Longest negative pulse before an insulating target film breaks down

An insulating film on a metal target collects positive charge while the target is driven negative in a plasma. If the film starts each pulse with zero surface charge and receives a constant net current density J, it reaches its breakdown field E_b after

t_b = (ε E_b − ε₀ E_s) / J, with ε = ε_r ε₀.

Here E_s is the sheath field at the film surface. Dropping it gives the short form t₀ = ε E_b / J, which is an upper bound on t_b. The film thickness appears in neither expression. The sections below derive both, bound the difference between them, and state what the reverse phase of the pulse has to do.

1. Premises and conventions

The x axis points from the plasma to the metal. The sheath lies at x < 0, the film surface at x = 0, the film at 0 < x < d, and the metal at x > d. A field is positive when it points towards the metal. SI units are used.

(a) The film is flat and uniform, and all quantities vary along x alone.
(b) The film has relative permittivity ε_r, no volume charge and no permanent polarisation. It conducts no current, except in section 5.
(c) The film breaks down when its field E_f reaches E_b. The value E_b does not depend on d.
(d) J is the net charge delivered to the surface by particles, per unit area and time. Arriving ions and departing secondary electrons count as positive, arriving electrons as negative.
(e) During the negative pulse no plasma electrons reach the surface, so J = J_i + J_se. J_i is the ion current density and J_se ≥ 0 is the contribution of emitted electrons.
(f) The switch-on is idealised. J and the sheath voltage V_s take their constant values at t = 0, and the sheath is steady from then on. J and V_s do not depend on d.
(g) The surface charge density σ is zero at t = 0.

2. Field in the film

Apply Gauss's law to a thin box that encloses the film surface. The displacement is ε₀ E_s on the plasma side and ε E_f on the film side. Their difference is the enclosed free charge per unit area:

ε E_f − ε₀ E_s = σ.   (1)

Both terms that make up ε E_f = σ + ε₀ E_s are positive during the pulse. The sheath field therefore adds to the field of the deposited charge.

Since the film holds no volume charge, E_f is the same at every depth. The voltage across the film is E_f d.

3. Time to breakdown

A film that does not conduct keeps all the charge it receives, so

dσ/dt = J, and with σ(0) = 0, σ(t) = J t.   (2)

Inserting (2) in (1) gives

E_f(t) = (J t + ε₀ E_s) / ε.   (3)

The field rises linearly from ε₀ E_s / ε. Suppose that this starting value is below E_b. Setting E_f = E_b and solving for t then gives

t_b = (ε E_b − ε₀ E_s) / J.   (4)

Because E_s ≥ 0, it follows that t_b ≤ t₀ = ε E_b / J.

The absence of d can also be read from the film capacitance. Per unit area the capacitance is ε/d and the breakdown voltage is E_b d. Their product, the charge per unit area at breakdown, is ε E_b. A thicker film tolerates a higher voltage, but a given charge produces a proportionally higher voltage across it.

The stored energy does depend on thickness. The energy density of the field is ε E_f²/2, so the film holds at breakdown, per unit area,

w = ε E_b² d / 2.   (5)

The charge can also be followed in the external circuit. The field inside the metal is zero, so Gauss's law puts a charge −ε E_f per unit area on the metal face below the film. If the metal started uncharged, the generator has drawn the positive charge ε E_f per unit area from it. Breakdown is thus reached when the time integral of the circuit current density equals ε E_b. This integral includes the charge ε₀ E_s that sets up the sheath field, which is why E_s appears in (4), where particle current alone is counted.

4. How much the sheath field can shorten the pulse

An upper bound on E_s follows from the momentum of the ions. Assume singly charged ions of mass M that cross the sheath without collisions. Assume also that the field is zero at the sheath edge and nowhere negative inside the sheath. Let v(x) be the ion speed, with v_0 at the edge and v_s at the film surface.

Step 1. In a steady sheath without ionisation, J_i is the same at every x, and the ion charge density is J_i/v. Electrons in the sheath carry negative charge. Poisson's equation therefore gives

ε₀ dE/dx ≤ J_i / v.

Step 2. Multiply by E ≥ 0. Newton's law, M v dv/dx = e E, allows E/v to be replaced by (M/e) dv/dx:

ε₀ d(E²/2)/dx ≤ (J_i M / e) dv/dx.

Step 3. Integrate from the sheath edge to the film surface:

ε₀ E_s² / 2 ≤ J_i M (v_s − v_0) / e.

Step 4. Energy conservation gives v_s² − v_0² = 2eV_s/M. Since v_s ≥ v_0 ≥ 0,

(v_s − v_0)² ≤ (v_s − v_0)(v_s + v_0) = 2eV_s/M.

Step 5. Premise (e) gives J_i ≤ J. Combining this with steps 3 and 4,

E_s ≤ E_m, where E_m² = (2J/ε₀) √(2 M V_s / e).   (6)

Equality in (6) requires ions that start from rest, no electrons in the sheath and no secondary emission. This is the Child-law sheath, of thickness s and surface field 4V_s/(3s).

Putting the bound into (4) encloses the breakdown time:

t_m ≤ t_b ≤ t₀, with t_m = t₀ − ε₀ E_m / J.   (7)

An on-time shorter than t_m is safe under the stated premises, even when E_s itself is unknown. The relative width of the interval is (t₀ − t_m)/t₀ = E_m/(ε_r E_b).

5. Effect of a leaking film

Let the film now have a uniform conductivity κ. A current density κ E_f carries charge from the surface to the metal, so dσ/dt = J − κ E_f. Differentiating (1) at constant E_s gives

ε dE_f/dt = J − κ E_f.   (8)

With the starting field E_0 = ε₀ E_s / ε, the solution is

E_f(t) = J/κ − (J/κ − E_0) exp(−κt/ε).   (9)

Two cases follow for E_0 < E_b.

If J ≤ κ E_b, the field tends monotonically to J/κ, which does not exceed E_b. The film does not reach breakdown at any finite time.

If J > κ E_b, setting E_f = E_b in (9) gives

t_κ = (ε/κ) ln[(J − κ E_0)/(J − κ E_b)].   (10)

For κ → 0 this becomes ε(E_b − E_0)/J, which is (4). Equation (8) also shows that the slope of E_f is at most J/ε. A leaking film therefore reaches E_b no earlier than an insulating one, and the on-time limit of the insulating film remains safe.

6. Voltage needed to keep the current constant

The generator voltage U between plasma and metal is the sum of the sheath and film voltages:

U(t) = V_s + E_f(t) d.   (11)

To hold J and V_s constant, the generator has to raise U as the film charges. At breakdown it must supply V_s + E_b d. If its limit is U_max, equation (4) applies to thicknesses

d ≤ d_max = (U_max − V_s) / E_b.   (12)

For thicker films, constant J and V_s cannot be maintained up to breakdown, and (4) loses its premise. If d > U_max/E_b, the film does not break down during the negative phase: V_s ≥ 0 implies E_f ≤ U_max/d < E_b.

Independence of thickness is thus a statement about charging at constant current, within the voltage range of the generator.

7. What the reverse phase has to do

In the reverse phase the target is driven positive and electrons arrive at the film. Let this phase deliver a constant net current density −J_r, with J_r > 0, for a time t_r. It is assumed not to break the film itself.

After a negative phase of length t_on that began at σ = 0, the surface holds J t_on. Full discharge requires J_r t_r = J t_on, or

t_r = J t_on / J_r.   (13)

If a charge σ_r ≥ 0 remains when a pulse begins, (2) becomes σ = σ_r + J t. The time to breakdown is then t_b − σ_r/J. Among all residues σ_r ≥ 0, zero residue permits the longest pulse.

Now let every reverse phase be too short, so that each cycle leaves an additional charge

δ = J t_on − J_r t_r > 0.

By the end of pulse n the surface has received n charges J t_on and lost n − 1 charges J_r t_r. Its charge is therefore J t_on + (n − 1)δ. By (1), breakdown occurs in the first pulse whose number satisfies

n ≥ 1 + (ε E_b − ε₀ E_s − J t_on) / δ.   (14)

The right-hand side is finite for every δ > 0. A pulse shorter than t_b therefore still leads to breakdown if incomplete discharge is repeated often enough.

The operating rule has two parts: t_on < t_b, and a return to σ = 0 in each reverse phase.

8. Numerical illustration: oxide film on a titanium target

Consider a model film that represents titanium dioxide on a titanium target. The net current density is J = 20 mA/cm². The film has an assumed relative permittivity ε_r = 40 and an assumed breakdown field E_b = 10⁶ V/cm. The results belong to this model film.

Breakdown time. The short form gives

t₀ = ε_r ε₀ E_b / J = 177 µs.

For the sheath, take singly charged argon ions of mass 39.95 amu and an assumed sheath voltage of 400 V. Equation (6) gives E_m = 9070 V/cm. By (7), the sheath field shortens the time by at most 40.1 ns, which is less than one thousandth of t₀.

Thickness. Compare two films at the moment of breakdown:

d = 100 nm: film voltage 10 V, stored energy 0.177 J/m².
d = 500 nm: film voltage 50 V, stored energy 0.885 J/m².

Both have the same t_b. With an assumed generator limit of 600 V, equation (12) gives d_max = 2000 nm, so both films lie in the range of constant-current charging.

Leakage. A film with a conductivity of at least J/E_b = 2.00 × 10⁻⁶ A/(V m) would not reach E_b at this current density.

Equation (10) gives the breakdown time t_κ of a leaking film, plotted here against κE_b/J for J = 20 mA/cm², ε_r = 40 and E_b = 10⁶ V/cm, with E_s set to zero. The time starts close to the insulating value t₀, reaches 245 µs at half the limiting conductivity, and climbs ever more steeply as κ approaches J/E_b.

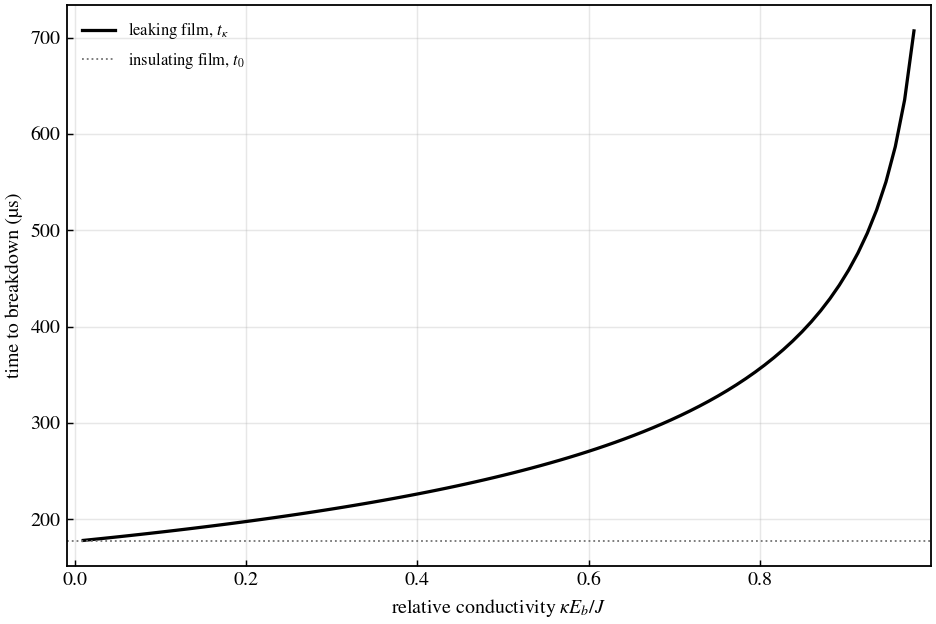

Pulse choice. An on-time of 100 µs is below t_m. Starting from zero surface charge, the film field at the end of the pulse is at most 5.65 × 10⁵ V/cm. For an assumed reverse current density of 100 mA/cm², full discharge takes 20 µs.

If the reverse phase lasts 15 µs instead, each cycle leaves δ = 0.00500 C/m² on the surface. Equation (14) then places breakdown in pulse number 5, whether E_s is set to zero or to E_m. At this current density the model film thus survives a single 100 µs pulse, and it survives a train of such pulses when each reverse phase restores zero surface charge.